# Appendix: Strain splitting of the $\Gamma_8$ valence band and its mixing with the split-off band

## A.1 Conventions and result

Energies are electron energies at $k=0$, so holes in p-type silicon have their lowest energy in the highest valence level. Tensor strain components are $e_{ij}$, with $\mathrm{Tr}\,e=e_{xx}+e_{yy}+e_{zz}$ and no factor of two in the shears. The axes are the cubic axes. A uniaxial stress $X$ is positive in tension, and $S_{11}$, $S_{12}$, $S_{44}$ are the elastic compliances. Angular momenta $J_i$ and $L_i$ are in units of $\hbar$. The unstrained $\Gamma_8$ level is the zero of energy and the split-off $\Gamma_7$ level lies at $-\Delta$, with $\Delta>0$.

In the $J=3/2$ space of $\Gamma_8$ the Bir-Pikus Hamiltonian is

$$H_8=a\,\mathrm{Tr}\,e-b\sum_i\left(J_i^2-\tfrac54\right)e_{ii}-\frac{d}{\sqrt3}\sum_{i<j}(J_iJ_j+J_jJ_i)\,e_{ij}. \tag{1}$$

Its levels, each twofold degenerate, are $a\,\mathrm{Tr}\,e\pm\mathcal R$ with

$$\mathcal R^2=\frac{b^2}{2}\left[(e_{xx}-e_{yy})^2+(e_{yy}-e_{zz})^2+(e_{zz}-e_{xx})^2\right]+d^2\left(e_{xy}^2+e_{yz}^2+e_{zx}^2\right). \tag{2}$$

The splitting $2\mathcal R$ under uniaxial stress is

$$2|b|(S_{11}-S_{12})|X|\ \text{ for [001]},\qquad \frac{|d|\,S_{44}|X|}{\sqrt3}\ \text{ for [111]}. \tag{3}$$

For [001] stress, define $w=b(S_{11}-S_{12})X$. When the split-off band is included, the upper $m=\pm1/2$ level lies above the $m=\pm3/2$ level by

$$u_+=\frac{3w-\Delta}{2}+\frac12\sqrt{\Delta^2+2\Delta w+9w^2}, \tag{4}$$

where a negative $u_+$ means that it lies below.

## A.2 First derivation: invariants and anticommuting matrices

**Form of the Hamiltonian.** The 16 independent Hermitian matrices of a $J=3/2$ space are the symmetrised products of the $J_i$ of rank 0, 1, 2 and 3, numbering 1, 3, 5 and 7. Strain is even under time reversal and $J_i$ is odd, so a term linear in strain contains rank 0 and rank 2 alone. Under the cubic group the five rank-2 matrices split into a doublet, formed from the $J_i^2-5/4$, and a triplet, formed from the $J_iJ_j+J_jJ_i$ with $i\neq j$. The strain tensor splits in the same way into its trace, a doublet and a triplet. Each pair of like representations gives one invariant, hence three constants and Eq. (1).

**Squaring.** Define

$$G_1=J_z^2-\tfrac54,\quad G_2=\frac{J_x^2-J_y^2}{\sqrt3},\quad G_3=\frac{J_yJ_z+J_zJ_y}{\sqrt3},\quad G_4=\frac{J_zJ_x+J_xJ_z}{\sqrt3},\quad G_5=\frac{J_xJ_y+J_yJ_x}{\sqrt3}.$$

In the basis $m=3/2,\,1/2,\,-1/2,\,-3/2$, and with two sets of Pauli matrices $\tau$ and $\rho$, the matrix elements of $J_i$ give

$$G_1=\tau_z\rho_z,\quad G_2=\tau_x,\quad G_3=\tau_z\rho_y,\quad G_4=\tau_z\rho_x,\quad G_5=\tau_y.$$

Each squares to the unit matrix, and any two different ones anticommute. Since $\sum_i(J_i^2-5/4)=0$,

$$J_x^2-\tfrac54=-\tfrac12G_1+\tfrac{\sqrt3}{2}G_2,\qquad J_y^2-\tfrac54=-\tfrac12G_1-\tfrac{\sqrt3}{2}G_2.$$

Equation (1) becomes

$$H_8-a\,\mathrm{Tr}\,e=-b\left[\left(e_{zz}-\frac{e_{xx}+e_{yy}}2\right)G_1+\frac{\sqrt3}2(e_{xx}-e_{yy})G_2\right]-d\,(e_{yz}G_3+e_{zx}G_4+e_{xy}G_5).$$

In the square all cross terms cancel, leaving the unit matrix times

$$b^2\left[\left(e_{zz}-\frac{e_{xx}+e_{yy}}2\right)^2+\frac34(e_{xx}-e_{yy})^2\right]+d^2(e_{yz}^2+e_{zx}^2+e_{xy}^2),$$

which expands to Eq. (2). The eigenvalues of $H_8-a\,\mathrm{Tr}\,e$ are therefore $\pm\mathcal R$. Its trace vanishes, so each occurs twice.

**Uniaxial stress.** For [001] stress, $e_{zz}=S_{11}X$, $e_{xx}=e_{yy}=S_{12}X$ and the shears vanish. Then $H_8-a\,\mathrm{Tr}\,e=-wG_1$, which places $m=\pm3/2$ at $-w$ and $m=\pm1/2$ at $+w$. For [111] stress every component of the stress tensor is $X/3$. The diagonal strains are equal and each shear is $e_{ij}=S_{44}X/6$, so $\mathcal R^2=3d^2(S_{44}X/6)^2$. Both parts of Eq. (3) follow.

**Split-off mixing.** Let strain act on the orbital motion and leave spin untouched. The valence states are then products of an $L=1$ triplet and a spin. For [001] stress the traceless strain term is $w(2-3L_z^2)$, equal to $2w$ for $m_L=0$ and $-w$ for $m_L=\pm1$. The state $m=3/2$ has $m_L=1$ and energy $-w$, which agrees with $H_8$. The two states with $m=1/2$ are

$$|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|0\uparrow\rangle+\sqrt{\tfrac13}\,|1\downarrow\rangle,\qquad |\tfrac12,\tfrac12\rangle=\sqrt{\tfrac13}\,|0\uparrow\rangle-\sqrt{\tfrac23}\,|1\downarrow\rangle.$$

In this basis strain and spin-orbit coupling together give

$$\begin{pmatrix} w&\sqrt2\,w\\ \sqrt2\,w&-\Delta\end{pmatrix},\qquad E_\pm=\frac{w-\Delta}2\pm\frac12\sqrt{(w+\Delta)^2+8w^2}.$$

Time reversal gives the same energies for $m=-1/2$. Subtracting the energy $-w$ of $m=\pm3/2$ from $E_+$ gives Eq. (4).

## A.3 Second derivation: orbital triplet, projector traces and a resolvent

**Orbital matrix.** Start from three real orbital states $X,Y,Z$ that transform like $yz,zx,xy$. Twofold rotations about the cubic axes and permutations of the axes restrict the strain operator $V$, to first order, to

$$\langle X|V|X\rangle=l\,e_{xx}+m\,(e_{yy}+e_{zz}),\qquad \langle X|V|Y\rangle=n\,e_{xy},$$

and cyclic permutations; here $l,m,n$ are constants. With $a=(l+2m)/3$, $b=(l-m)/3$ and $d=n/\sqrt3$, this is $V=a\,\mathrm{Tr}\,e+D$, where

$$D_{ii}=3b\left(e_{ii}-\tfrac13\mathrm{Tr}\,e\right),\qquad D_{ij}=\sqrt3\,d\,e_{ij}\quad(i\ne j).$$

In this basis $(L_i)_{jk}=-\mathrm i\,\epsilon_{ijk}$, and the spin-orbit term is $H_{so}=(\Delta/3)(\mathbf L\cdot\boldsymbol\sigma-1)$. The operator $\mathbf L\cdot\boldsymbol\sigma$ equals 1 on the $\Gamma_8$ quartet and $-2$ on the $\Gamma_7$ doublet, so the projector on $\Gamma_8$ is

$$P=\tfrac13(2+\mathbf L\cdot\boldsymbol\sigma).$$

**Levels from traces.** To first order in strain, the $\Gamma_8$ shifts beyond $a\,\mathrm{Tr}\,e$ are the eigenvalues of $PDP$ in the quartet. The spin trace removes the term linear in $\boldsymbol\sigma$, so $\mathrm{Tr}(PD)=\tfrac43\mathrm{Tr}\,D=0$. Kramers' theorem makes the eigenvalues pairwise equal. They are therefore $\pm\mathcal R$, each twice, with

$$4\mathcal R^2=\mathrm{Tr}(PDPD)=\tfrac89\mathrm{Tr}\,D^2+\tfrac29\sum_i\mathrm{Tr}(L_iDL_iD).$$

Contracting the antisymmetric symbols gives $\sum_i\mathrm{Tr}(L_iDL_iD)=(\mathrm{Tr}\,D)^2-\mathrm{Tr}\,D^2=-\mathrm{Tr}\,D^2$. Hence

$$\mathcal R^2=\tfrac16\,\mathrm{Tr}\,D^2. \tag{5}$$

The diagonal elements contribute $3b^2[(e_{xx}-e_{yy})^2+\text{c.p.}]$ to $\mathrm{Tr}\,D^2$, where c.p. denotes cyclic permutations, and the shears contribute $6d^2(e_{xy}^2+\text{c.p.})$. Equation (5) is then Eq. (2).

**Identity of the constants.** The matrices $L_i$ give $D=-3b\sum_i(L_i^2-\tfrac23)e_{ii}-\sqrt3\,d\sum_{i<j}(L_iL_j+L_jL_i)e_{ij}$. By the Wigner-Eckart theorem, rank-2 products of $L$ projected on $J=3/2$ are proportional to the same products of $J$. The state $m=3/2$ fixes the factor, since there $L_z^2-\tfrac23=\tfrac13$ and $J_z^2-\tfrac54=1$. With the factor $\tfrac13$, $PDP$ becomes the traceless part of Eq. (1), signs included.

**Uniaxial stress.** For [001] stress $D=\mathrm{diag}(-w,-w,2w)$ and $\mathrm{Tr}\,D^2=6w^2$, so $\mathcal R=|w|$. For [111] stress the six off-diagonal elements equal $\sqrt3\,d\,S_{44}X/6$ and the diagonal vanishes. Then $\mathrm{Tr}\,D^2=d^2S_{44}^2X^2/2$ and $\mathcal R=|d|S_{44}|X|/(2\sqrt3)$. Equation (3) is recovered.

**Split-off mixing.** For [001] stress write $D=-w+3w\,\Pi$, where $\Pi$ projects on the orbital $Z$ with either spin. With $u=E+w$, the energy measured from $-w$, the eigenvalue equation of $H_{so}+D$ is

$$(u-H_{so})\psi=3w\,\Pi\psi.$$

The quartet has four dimensions and $\Pi\psi=0$ imposes two conditions on it, so at least two states have $u=0$. For $\Pi\psi\ne0$, apply the resolvent

$$(u-H_{so})^{-1}=\frac{P}{u}+\frac{1-P}{u+\Delta}$$

and project with $\Pi$. Since $\langle Z|L_i|Z\rangle=0$, $\Pi P\Pi=\tfrac23\Pi$, and

$$1=w\left(\frac2u+\frac1{u+\Delta}\right)\quad\Longrightarrow\quad u^2+(\Delta-3w)u-2w\Delta=0. \tag{6}$$

For $w\neq0$ neither root coincides with a pole. Each of the two roots holds for both spins, which completes the six states. The upper root is Eq. (4).

## A.4 Consequences for stressed p-type silicon

**Sign of the stress.** Expanding Eq. (4) gives $u_+=2w+2w^2/\Delta+\dots$, so the first term reproduces the [001] splitting of Eq. (3) and the second breaks the symmetry between tension and compression. For $w>0$ the roots of Eq. (6) have opposite signs and the $m=\pm1/2$ level is on top. For $w<0$ both roots are negative and $m=\pm3/2$ is on top. The left side of Eq. (6) equals $-2\Delta^2/9$ at $u=-2\Delta/3$, so this point lies between the roots. The splitting of the two upper levels for $w<0$ therefore stays below $2\Delta/3$ and tends to it as $w\to-\infty$. For $w\to+\infty$, $u_+-3w\to-\Delta/3$.

**Numbers.** The compiled elastic constants of silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated), and $\Delta=$ 0.044 eV at 300 K (Ioffe Institute NSM archive). Cubic elasticity gives $S_{11}-S_{12}=1/(C_{11}-C_{12})$ and $S_{44}=1/C_{44}$. The deformation potential is an assumed model parameter, $b=$ −2 eV, so the energies below belong to this model.

| [001] stress (GPa) | $w$ (meV) | $2\lvert w\rvert$ (meV) | $\lvert u_+\rvert$ (meV) | Upper level |
|---|---|---|---|---|
| −1 | 19.7 | 39.3 | 49.8 | $m=\pm1/2$, mixed |
| 1 | −19.7 | 39.3 | 21.1 | $m=\pm3/2$ |

Mixing enlarges the splitting in compression and reduces it in tension. In tension $2|w|$ exceeds the bound $2\Delta/3=$ 29.3 meV, which the splitting with mixing obeys.

In tension the curve of $u_+$ flattens towards $-2\Delta/3$, whereas the straight line $2w$ crosses this bound. Both give the energy of the upper $m=\pm1/2$ level relative to $m=\pm3/2$ as a function of [001] stress, with and without split-off mixing, for $b=$ −2 eV, $\Delta=$ 0.044 eV and the elastic constants above. They share a tangent at zero stress, and on either side of it $u_+$ lies above $2w$.

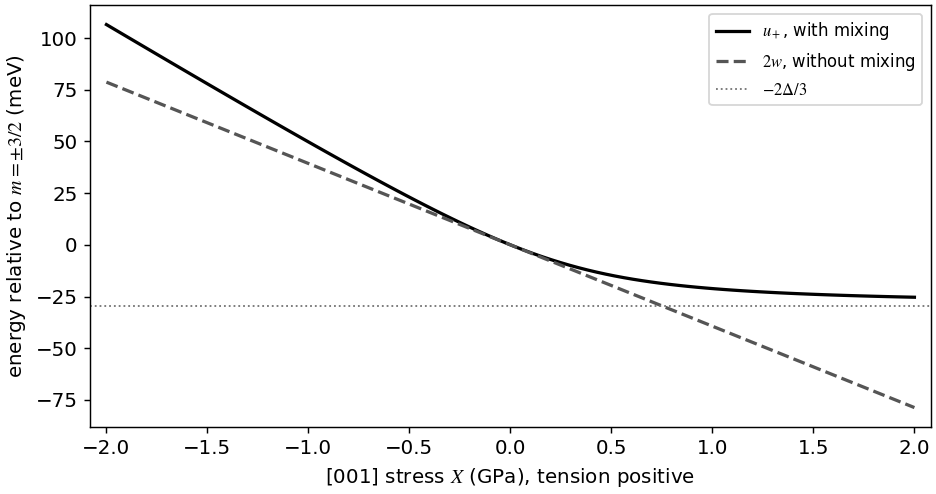

**Isotropy.** Let $e'_{ij}$ be the traceless part of the strain. Equation (2) can be written as

$$\mathcal R^2=\tfrac32b^2\sum_{ij}e_{ij}'^2+(d^2-3b^2)(e_{xy}^2+e_{yz}^2+e_{zx}^2).$$

The first term is invariant under rotation of the strain and the second is not. The splitting at given strain is thus isotropic if and only if $|d|=\sqrt3|b|$, and for $d=\sqrt3\,b$ Eq. (1) itself keeps its form when strain and $\mathbf J$ rotate together. At given stress the condition is instead $|d|S_{44}=2\sqrt3|b|(S_{11}-S_{12})$. With $|d|=\sqrt3|b|$ and the elastic constants above, Eq. (3) gives a [111] splitting that is 0.640 times the [001] splitting at equal stress.

## A.5 What each route assumes

Both routes assume homogeneous strain, linear elasticity, terms of first order in strain in the Hamiltonian, $k=0$, and no acceptor potential or coupling to bands outside the valence set.

**First route.** Equations (1) to (3) need cubic symmetry, time reversal and an isolated $\Gamma_8$ quartet. They need no statement about the orbital content of the quartet, so $b$ and $d$ may contain spin-dependent contributions. The mixing step adds a premise: strain acts on an orbital triplet alone. That premise fixes the coupling $\sqrt2\,w$ and gives $\Gamma_7$ the same shift $a\,\mathrm{Tr}\,e$.

**Second route.** The spin-independent orbital triplet is assumed from the start, together with a spin-orbit term $\propto\mathbf L\cdot\boldsymbol\sigma$ that strain leaves unchanged. The trace argument also takes strain energies small compared with $\Delta$, because it keeps the projection on $\Gamma_8$ alone. The resolvent argument drops this restriction, and Eq. (4) holds for any ratio $w/\Delta$ within the six-state model.